\section{Abbe error of a stage interferometer}

A stage interferometer measures the position of a mirror, whereas an exposure requires the position of a point on the wafer. If the measuring beam runs at a different height from that point, a pitch of the stage changes the two positions by different amounts. To first order in the pitch, the difference is the Abbe error. It is derived here for one horizontal axis, together with the accuracy to which the beam offset must be known.

\subsection{Premises and sign conventions}

The $x$ axis lies along the measuring beam and points from the wafer towards the stage mirror. The $z$ axis points upwards, and the exposure plane is $z=0$. All motion considered takes place in the $xz$ plane. The premises are as follows.

\begin{enumerate}
\item Wafer, stage and mirror form one rigid body. The mirror is flat, and at zero pitch it is perpendicular to $x$.
\item The target point $P$ on the wafer is held in the exposure plane by the focus control, so its coordinates are $(x_P,0)$. Its perpendicular distance from the mirror plane is $L>0$, which is known.
\item The measuring beam runs along the line $z=-h$. Thus $h>0$ means a beam below the exposure plane, and $h<0$ a beam above it.
\item The reading $m$ is the $x$ coordinate at which the beam line meets the mirror surface.
\item The pitch $\theta$, with $|\theta|<\pi/2$, is positive when it turns the $+z$ direction of the stage towards $+x$.
\end{enumerate}

\subsection{The reading of a pitched stage}

At zero pitch the unit normal of the mirror is $(1,0)$ in the order $(x,z)$. A positive pitch that turns $+z$ towards $+x$ turns $+x$ towards $-z$, so the normal becomes
\begin{equation}
\mathbf n=(\cos\theta,\,-\sin\theta).
\label{eq:normal}
\end{equation}
Rigidity preserves the distance $L$ from $P$ to the mirror plane. A point $\mathbf r$ therefore lies on the mirror if
\begin{equation}
\mathbf n\cdot(\mathbf r-\mathbf r_P)=L .
\label{eq:plane}
\end{equation}
The beam meets the mirror at $\mathbf r=(m,-h)$. With $\mathbf r_P=(x_P,0)$, Eq.~\eqref{eq:plane} becomes
\begin{equation}
(m-x_P)\cos\theta+h\sin\theta=L .
\end{equation}
Division by $\cos\theta$, which is positive in the stated range, gives
\begin{equation}
m=x_P+\frac{L}{\cos\theta}-h\tan\theta .
\label{eq:reading}
\end{equation}

\subsection{The uncorrected position error}

At zero pitch Eq.~\eqref{eq:reading} reduces to $m=x_P+L$. A controller that disregards pitch thus takes $m-L$ as the position of $P$. Define the error as true position minus inferred position:
\begin{equation}
\delta_0(\theta)=x_P-(m-L)
= h\tan\theta-L\left(\frac{1}{\cos\theta}-1\right).
\label{eq:uncorrected}
\end{equation}
The expansions $\tan\theta=\theta+O(\theta^3)$ and $1/\cos\theta=1+\theta^2/2+O(\theta^4)$ yield
\begin{equation}
\delta_0(\theta)=h\theta-\tfrac12L\theta^2+O(\theta^3).
\label{eq:abbe}
\end{equation}
The first-order term is the Abbe error $h\theta$. Its sign follows from the geometry: for $h>0$ the wafer lies above the beam, and a positive pitch carries it towards $+x$ relative to the mirror point that is measured. The distance $L$ enters at second order.

\subsection{Measuring and correcting the pitch}

Let a second beam run parallel to the first at $z=-h-d$, with $d>0$ known, and let it strike the same mirror. Its reading $m_2$ follows from Eq.~\eqref{eq:reading} on replacing $h$ by $h+d$. Subtraction cancels $x_P$ and $L$:
\begin{equation}
m-m_2=d\tan\theta .
\label{eq:pitch}
\end{equation}
Take $m$ as free of error, and let the error of $m_2$ be at most $u$ in magnitude. The measured tangent is then
\begin{equation}
t=\tan\theta+\nu,\qquad |\nu|\le N=\frac{u}{d}.
\label{eq:noise}
\end{equation}
Let $h_0$ be the value of the offset stored in the controller. The corrected estimate of the target position is
\begin{equation}
\hat x_P=m-L+h_0t .
\label{eq:estimate}
\end{equation}
Inserting Eqs.~\eqref{eq:reading} and \eqref{eq:noise} gives the residual error $\delta=x_P-\hat x_P$:
\begin{equation}
\delta=(h-h_0)\tan\theta-h_0\nu
-L\left(\frac{1}{\cos\theta}-1\right).
\label{eq:residual}
\end{equation}
The first term is the error in the offset multiplied by the full pitch of the stage. Measuring the pitch does not reduce this factor, because the correction uses $h_0$ where the geometry contains $h$. The second term is the pitch-measurement error multiplied by the stored offset.

\subsection{The tolerance on the offset}

The controller moves the stage until $\hat x_P$ equals the $x$ coordinate of the image. The target then lies at a distance $|\delta|$ from the image along $x$. Let $e$ be the share of the overlay budget allotted to this distance in one exposure, with the pattern of the lower layer taken as fixed. Let the pitch satisfy $|\theta|\le\Theta<\pi/2$, and let $L\le L_{\max}$ for all targets. The triangle inequality applied to Eq.~\eqref{eq:residual} gives
\begin{equation}
|\delta|\le |h-h_0|\tan\Theta+|h_0|N
+L_{\max}\left(\frac{1}{\cos\Theta}-1\right).
\label{eq:worst}
\end{equation}
This bound is attained if $L=L_{\max}$, $|\theta|=\Theta$ and $|\nu|=N$, with the signs of $\theta$ and $\nu$ chosen to make the first two terms of Eq.~\eqref{eq:residual} negative or zero, since the third is never positive. Requiring $|\delta|\le e$ for every permitted pitch, measurement error and target distance is therefore equivalent to $|h-h_0|\le\eta$, where
\begin{equation}
\eta=\frac{e-|h_0|N-L_{\max}\left(1/\cos\Theta-1\right)}{\tan\Theta},
\label{eq:tolerance}
\end{equation}
provided that $\Theta>0$ and the numerator is not negative. If terms beyond first order in $\Theta$ are dropped from Eq.~\eqref{eq:worst} before solving, the tolerance becomes
\begin{equation}
\eta_1=\frac{e-|h_0|N}{\Theta}.
\label{eq:firstorder}
\end{equation}
For an error-free pitch measurement, $N=0$, this is $e/\Theta$. If $h_0\neq0$, a finite pitch-measurement error uses part of the share first and tightens the requirement.

The same result covers two layers $A$ and $B$ exposed on this stage with the same $h$ and $h_0$. To first order in the pitches, the difference of their errors is
\begin{equation}
\delta_B-\delta_A=(h-h_0)(\theta_B-\theta_A)-h_0(\nu_B-\nu_A).
\end{equation}
Its largest magnitude is $2|h-h_0|\Theta+2|h_0|N$ when the pitches and measurement errors vary independently within their limits. If a share $e_{AB}$ is allotted to the difference, Eq.~\eqref{eq:firstorder} holds with $e=e_{AB}/2$.

\subsection{Determining the offset}

Equation~\eqref{eq:uncorrected} also supplies a calibration. Pitch the stage to $+T$ and then to $-T$, with $0<T<\pi/2$ known, and bring the same point $P$ back to the exposure plane each time. At each pitch, determine $\delta_0$ by comparing an independent measurement of $x_P$ with $m-L$. The term in $L$ is even in $\theta$ and cancels in the difference, so that
\begin{equation}
h=\frac{\delta_0(T)-\delta_0(-T)}{2\tan T}.
\label{eq:calibration}
\end{equation}
If each value of $\delta_0$ has an error of at most $s$, their difference has an error of at most $2s$. The stored offset is then in error by at most $s/\tan T$. A constant error common to both values cancels.

\subsection{Numerical illustration: a 200~mm i-line stepper stage}

Consider a model stage for wafers of diameter 200~mm. The mirror stands an assumed 20~mm beyond the wafer edge, so the farthest wafer point has $L_{\max}=$ 220~mm. Further assumed parameters are a pitch limit $\Theta=$ 20~$\mu$rad, a stored offset $h_0=$ 2~mm, an overlay share $e=$ 10~nm, a beam separation $d=$ 20~mm and a reading error $u=$ 10~nm. The i-line wavelength does not enter any of the equations used.

Without pitch correction, an offset equal to $h_0$ gives a first-order error $h_0\Theta=$ 40~nm, which exceeds the share. With correction, Eq.~\eqref{eq:noise} gives $N=$ 0.500~$\mu$rad. The pitch-measurement error then takes $h_0N=$ 1~nm of the share, and the second-order geometric term takes 0.0440~nm. Equation~\eqref{eq:tolerance} yields
\begin{equation}
\eta=\text{0.448~mm},
\end{equation}
compared with $e/\Theta=$ 0.500~mm for an error-free pitch measurement to first order.

For a calibration with an assumed pitch $T=$ 100~$\mu$rad and an assumed error $s=$ 5~nm, the stored offset is in error by at most 0.0500~mm. This lies within the tolerance and leaves 0.398~mm for changes of $h$ after the calibration.

The tolerance $\eta$ follows its first-order form $\eta_1$ closely at small pitch limits, then falls increasingly below it and meets the calibration error $s/\tan T$ at a smaller $\Theta$ than $\eta_1$ does. Both tolerances are plotted against the pitch limit $\Theta$ for fixed $h_0=$ 2~mm, $e=$ 10~nm, $N=$ 0.500~$\mu$rad and $L_{\max}=$ 220~mm, and the horizontal line marks the calibration error for $T=$ 100~$\mu$rad and $s=$ 5~nm.

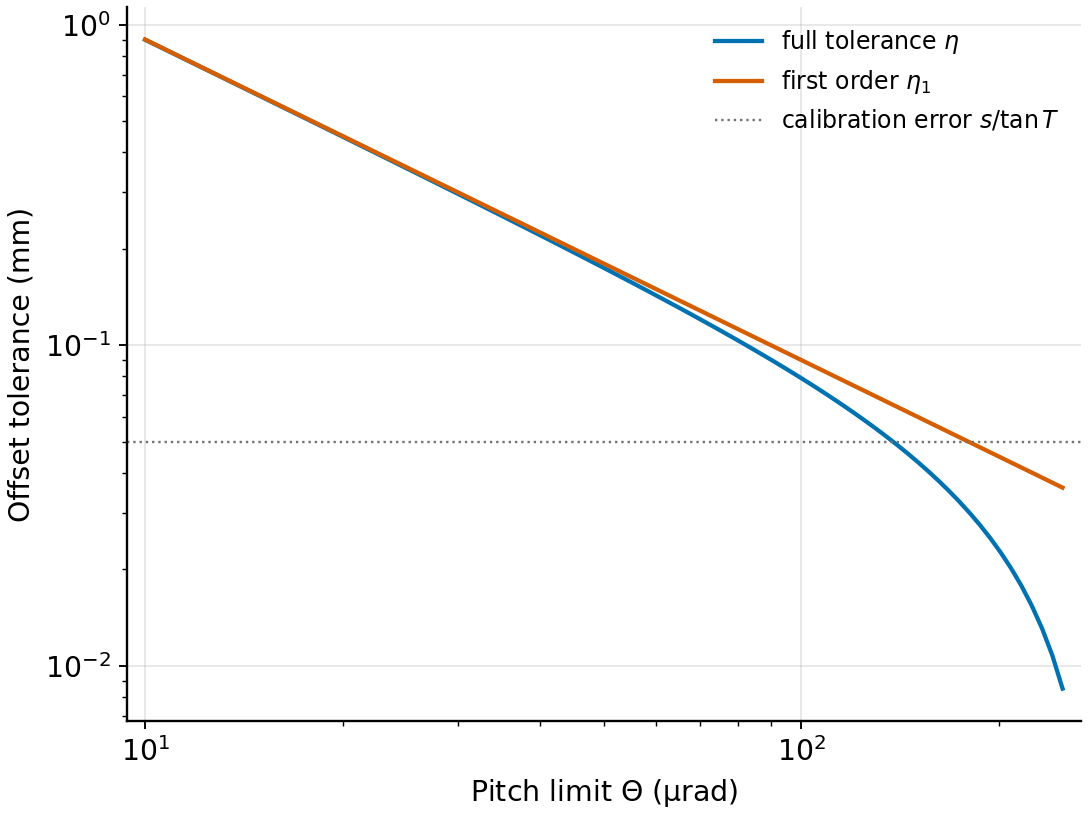

